\paragraph{Beside the result: what is claimed, and for whom.}
A relaxed, Si-rich n-type SiGe film is modelled as a cubic crystal with six equivalent, equally occupied conduction valleys on the cube axes. Each valley is a parabolic ellipsoid with mass $m_l$ along its axis and $m_t$ across it, and $\kappa=m_l/m_t$. The relaxation time $\tau(\varepsilon)$ depends on the energy $\varepsilon$ above the valley bottom alone and is the same function in every valley. To first order in the magnetic field,
\begin{equation}
r_H=\frac{3\kappa(\kappa+2)}{(2\kappa+1)^2}\,\frac{\langle\tau^2\rangle}{\langle\tau\rangle^2}.
\label{eq:result}
\end{equation}
Conventions: $e>0$, the carriers have charge $-e$, $\mathbf B$ points along $z$, $R_H=E_y/(j_xB)$ at $j_y=0$, and $r_H=ne|R_H|$ with $n$ the total electron concentration. The brackets are
\begin{equation}
\langle\tau^s\rangle=\frac{\int_0^\infty \tau^s\,\varepsilon^{3/2}(-f_0')\,d\varepsilon}{\int_0^\infty \varepsilon^{3/2}(-f_0')\,d\varepsilon},
\label{eq:avg}
\end{equation}
where $f_0$ is the equilibrium occupation and $f_0'=df_0/d\varepsilon$. For brevity, $\rho=\langle\tau^2\rangle/\langle\tau\rangle^2$.

\paragraph{Beside a tempting short cut. WRONG ATTEMPT: its result is false.}
Along $x$, one third of the electrons have mobility $\mu_l=e\langle\tau\rangle/m_l$ and two thirds have $\mu_t=e\langle\tau\rangle/m_t$. The mean mobility is therefore
\begin{equation}
\bar\mu=\frac{\mu_l+\mu_t+\mu_t}{3},\qquad \sigma=ne\bar\mu .
\label{eq:mean}
\end{equation}
The cubic crystal has the same $\bar\mu$ along $x$, $y$ and $z$, so it is treated as one isotropic band of mobility $\bar\mu$:
\begin{equation}
\sigma_{xy}=-ne\,\rho\,\bar\mu^{2}B\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
Division by $\sigma^2B$ gives $R_H=-\rho/(ne)$, hence
\begin{equation}
r_H=\rho\qquad\text{(wrong)}.
\label{eq:wrongr}
\end{equation}
The mass ratio has dropped out.

\paragraph{Beside the wrong result: the symptom.}
Let $m_l\to\infty$ at fixed $m_t$. An electron in a valley on the $x$ axis then cannot move along $x$, and one in a valley on the $y$ axis cannot move along $y$. With $\mathbf B$ along $z$, a Hall current needs motion along both $x$ and $y$, so these four valleys contribute nothing to $\sigma_{xy}$. The two valleys on the $z$ axis remain. They hold $n/3$ electrons, and their mass in the $xy$ plane is isotropic, so the one-band formula applies to them:
\begin{equation}
|\sigma_{xy}|=\frac{1}{3}\,ne\,\rho\,\mu_t^2B .
\label{eq:symptom}
\end{equation}
The short cut has $\bar\mu=\frac{2}{3}\,\mu_t$ in this limit and claims $\frac{4}{9}\,ne\,\rho\,\mu_t^2B$. That is more Hall current than the valleys able to carry it supply. The ratio of the correct value to the claimed one is $3/4$.

\paragraph{Beside the faulty line.}
Equation \eqref{eq:mean} is sound, because the current without magnetic field is linear in the valley mobilities. The fault is \eqref{eq:wrong}. The Hall conductivity of one valley contains the product $\mu_x\mu_y$ of its own two mobilities, and the mean over valleys must be taken of that product. Cubic symmetry makes the summed conductivity isotropic; it does not make the individual valleys isotropic. The two orders of averaging differ by a covariance:
\begin{equation}
\overline{\mu_x\mu_y}-\bar\mu_x\,\bar\mu_y
=\frac{\mu_l\mu_t+\mu_t\mu_l+\mu_t^2}{3}-\frac{(\mu_l+\mu_t+\mu_t)^2}{9}
=-\frac{(\mu_t-\mu_l)^2}{9}.
\label{eq:cov}
\end{equation}
For $m_l\neq m_t$ it is negative, so averaging too early makes the Hall conductivity too large.

\paragraph{Mended derivation, first comment: where $\tau^2$ comes from.}
Take one valley with diagonal mass tensor $M$ and velocity $\mathbf v=M^{-1}\mathbf p$, where $\mathbf p$ is measured from the valley bottom. Write the occupation as $f_0+g$. To first order in the electric field, the steady Boltzmann equation is
\begin{equation}
g=e\tau f_0'\,\mathbf v\cdot\mathbf E+e\tau\,(\mathbf v\times\mathbf B)\cdot\nabla_{\mathbf p}\,g .
\label{eq:boltz}
\end{equation}
The first term is the solution $g_0$ without magnetic field. Inserting it into the second term gives the part linear in $\mathbf B$. The derivative $(\mathbf v\times\mathbf B)\cdot\nabla_{\mathbf p}$ annihilates every function of energy, because the gradient of such a function is parallel to $\mathbf v$. Both $\tau$ and $f_0'$ therefore pass through it, and it acts on $\mathbf v\cdot\mathbf E$ alone:
\begin{equation}
g_1=e^2\tau^2f_0'\,(\mathbf v\times\mathbf B)\cdot M^{-1}\mathbf E
=e^2\tau^2f_0'\,\mathbf v\cdot\left(\mathbf B\times M^{-1}\mathbf E\right).
\label{eq:g1}
\end{equation}
No derivative of $\tau$ survives. This step uses the premise that $\tau$ depends on energy alone.

\paragraph{Second comment: why the weight is $\varepsilon^{3/2}$ for an ellipsoid too.}
Set $w_i=p_i/\sqrt{m_i}$. Then $\varepsilon=w^2/2$, the energy surface is a sphere in $\mathbf w$, and the Jacobian is constant. On that sphere the mean of $w_iw_j$ is $(2\varepsilon/3)\delta_{ij}$, so the mean of $v_iv_j$ is $(2\varepsilon/3)\delta_{ij}/m_i$. The density of states of the valley is $C\sqrt\varepsilon$ with a constant $C$, and integration by parts gives
\begin{equation}
\int_0^\infty C\sqrt\varepsilon\;\frac{2\varepsilon}{3}\,(-f_0')\,d\varepsilon
=\int_0^\infty C\sqrt\varepsilon\,f_0\,d\varepsilon=n_v ,
\label{eq:parts}
\end{equation}
the electron concentration of the valley. The sum of $(-f_0')\tau^s v_iv_j$ over its states is thus $n_v\langle\tau^s\rangle\delta_{ij}/m_i$. The masses separate from the energy average, which is why \eqref{eq:result} is a product of two factors.

With $\mathbf j=-e\sum\mathbf v\,g$, the two parts of the valley current are
\begin{equation}
\mathbf j_0=e^2n_v\langle\tau\rangle M^{-1}\mathbf E,\qquad
\mathbf j_1=e^3n_v\langle\tau^2\rangle\,M^{-1}\left(\mathbf B\times M^{-1}\mathbf E\right).
\label{eq:valley}
\end{equation}

\paragraph{Third comment: why the field direction does not matter.}
For an invertible symmetric matrix $M$,
\begin{equation}
M^{-1}\left(\mathbf B\times M^{-1}\mathbf E\right)=\frac{(M\mathbf B)\times\mathbf E}{\det M}.
\label{eq:cofactor}
\end{equation}
All valleys share $\det M=m_lm_t^2$, so the sum over valleys reduces to a sum of mass tensors. Along each cube axis, one pair of valleys contributes $m_l$ and two pairs contribute $m_t$. The mean mass tensor is therefore $(m_l+m_t+m_t)/3$ times the unit matrix, and
\begin{equation}
\mathbf j_1=ne^3\langle\tau^2\rangle\,\frac{1}{3}\,\frac{m_l+m_t+m_t}{m_lm_t^2}\,\mathbf B\times\mathbf E
=ne^3\langle\tau^2\rangle\,\frac{\kappa+2}{3\kappa m_t^2}\,\mathbf B\times\mathbf E
\label{eq:j1}
\end{equation}
for any direction of $\mathbf B$. A single valley lacks this isotropy when $\kappa\neq1$; the equal occupation of the valleys restores it.

\paragraph{Fourth comment: from conductivity to Hall coefficient.}
The same sum for $\mathbf j_0$, and the $xy$ component of \eqref{eq:j1}, are
\begin{equation}
\sigma=ne^2\langle\tau\rangle\frac{2\kappa+1}{3\kappa m_t},\qquad
\sigma_{xy}=-ne^3\langle\tau^2\rangle B\,\frac{\kappa+2}{3\kappa m_t^2}.
\label{eq:sigmas}
\end{equation}
Since $\sigma_{yx}=-\sigma_{xy}$, the condition $j_y=0$ gives $E_y=\sigma_{xy}E_x/\sigma$, while $j_x=\sigma E_x$ up to terms of second order in $B$. Hence
\begin{equation}
R_H=\frac{\sigma_{xy}}{\sigma^2B}
=-\frac{1}{ne}\,\frac{\kappa+2}{3\kappa}\,\frac{9\kappa^2}{(2\kappa+1)^2}\,\rho ,
\label{eq:RH}
\end{equation}
which is \eqref{eq:result}. The inversion comes after the valley sum: the valleys conduct in parallel, so their conductivities add and their Hall coefficients do not.

\paragraph{Beside ``at most 1''.}
Call the mass factor $a(\kappa)$. Subtracting its numerator from its denominator leaves $(\kappa-1)^2$, so
\begin{equation}
a(\kappa)=\frac{3\kappa(\kappa+2)}{(2\kappa+1)^2}=1-\left(\frac{\kappa-1}{2\kappa+1}\right)^2 .
\label{eq:a}
\end{equation}
Thus $a\le1$, with equality at $\kappa=1$. For $\kappa>1$ the fraction in brackets rises with $\kappa$ towards $1/2$, so $a$ falls towards $3/4$, the ratio found in the symptom. The bound concerns $a$, not $r_H$: the other factor obeys $\rho\ge1$, because the mean of a square is at least the square of the mean.

\paragraph{Beside the energy average for the alloy.}
The model assumes a scattering rate proportional to the density of states, as for a short-range random alloy potential in the Born approximation, so $\tau\propto\varepsilon^{-1/2}$. For Maxwell--Boltzmann occupation, with $u=\varepsilon/k_BT$,
\begin{equation}
\rho=\frac{\int_0^\infty u^{1/2}e^{-u}du\;\int_0^\infty u^{3/2}e^{-u}du}{\left(\int_0^\infty u\,e^{-u}du\right)^2}
=\frac{3\pi}{8}.
\label{eq:rho}
\end{equation}

\paragraph{Beside the reading: the size of the error.}
The assumed masses are $m_l=$ 0.9 and $m_t=$ 0.2 free-electron masses, so $\kappa=$ 4.5 and $a=$ 0.877. The mended Hall factor is 1.03; the short cut gives 1.18.

The Hall factor $r_H$ is plotted against the mass ratio $\kappa$, with $\rho=3\pi/8$ held fixed. The mended curve starts from the short cut's value at $\kappa=1$ and falls towards $3/4$ of it as $\kappa$ grows. The vertical line marks the assumed masses, where the gap between the curve and the short cut is the error made here.

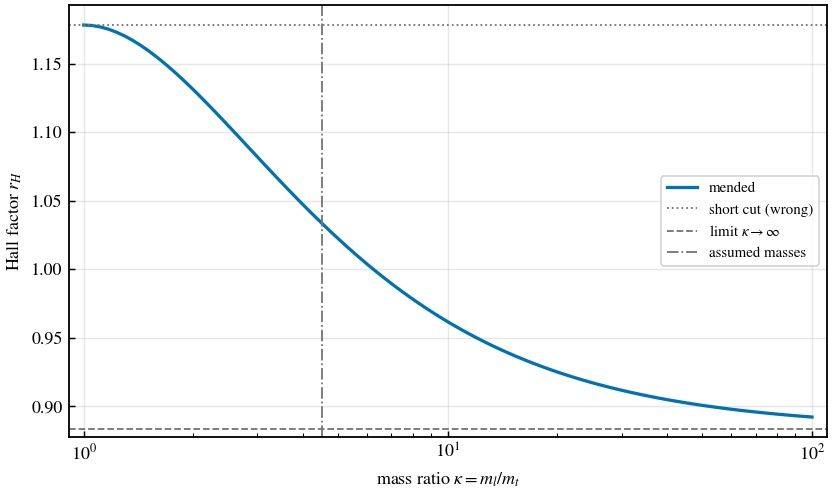

A model film of thickness 1 \textmu m at 300 K has a sheet resistance $R_s$ of 1250 $\Omega$. A current $I$ of 0.1 mA in a field of 0.5 T produces a Hall voltage $V_H$ of magnitude 3.2 mV. With $d$ the thickness,
\begin{equation}
|R_H|=\frac{V_Hd}{IB},\qquad n=\frac{r_H}{e|R_H|},\qquad \mu=\frac{|R_H|}{r_HR_sd},
\label{eq:reading}
\end{equation}
where $\mu=\sigma/(ne)$ is the drift mobility. The reading gives $|R_H|=$ 64 cm$^3$/C and the following values.

\begin{center}
\begin{tabular}{lcc}
 & short cut (wrong) & mended \\
\hline
$r_H$ & 1.18 & 1.03 \\
$n$ (cm$^{-3}$) & 1.15 × 10¹⁷ & 1.01 × 10¹⁷ \\
$\mu$ (cm$^2$/(V\,s)) & 435 & 495
\end{tabular}
\end{center}

The short cut overstates the concentration by the factor $1/a$, that is by 14.0\,\%, and understates the drift mobility by 12.2\,\%. The product $n\mu$ is the same in both columns, so the measured conductivity cannot reveal the slip.

\paragraph{Beside the two small parameters.}
The mended values can be checked against the premises. The largest mobility in a valley gives $\mu_tB=$ 0.0334, small against 1, for the expansion in $B$. For the Maxwell--Boltzmann occupation, the value of $f_0$ at the band edge is $n/N_c=$ 0.0035, small against 1, with
\begin{equation}
\frac{N_c}{2\nu}=\left(\frac{2\pi\,(m_lm_t^2)^{1/3}k_BT}{h^2}\right)^{3/2},
\label{eq:Nc}
\end{equation}
where $\nu=6$ is the number of valleys and the factor two counts the spins.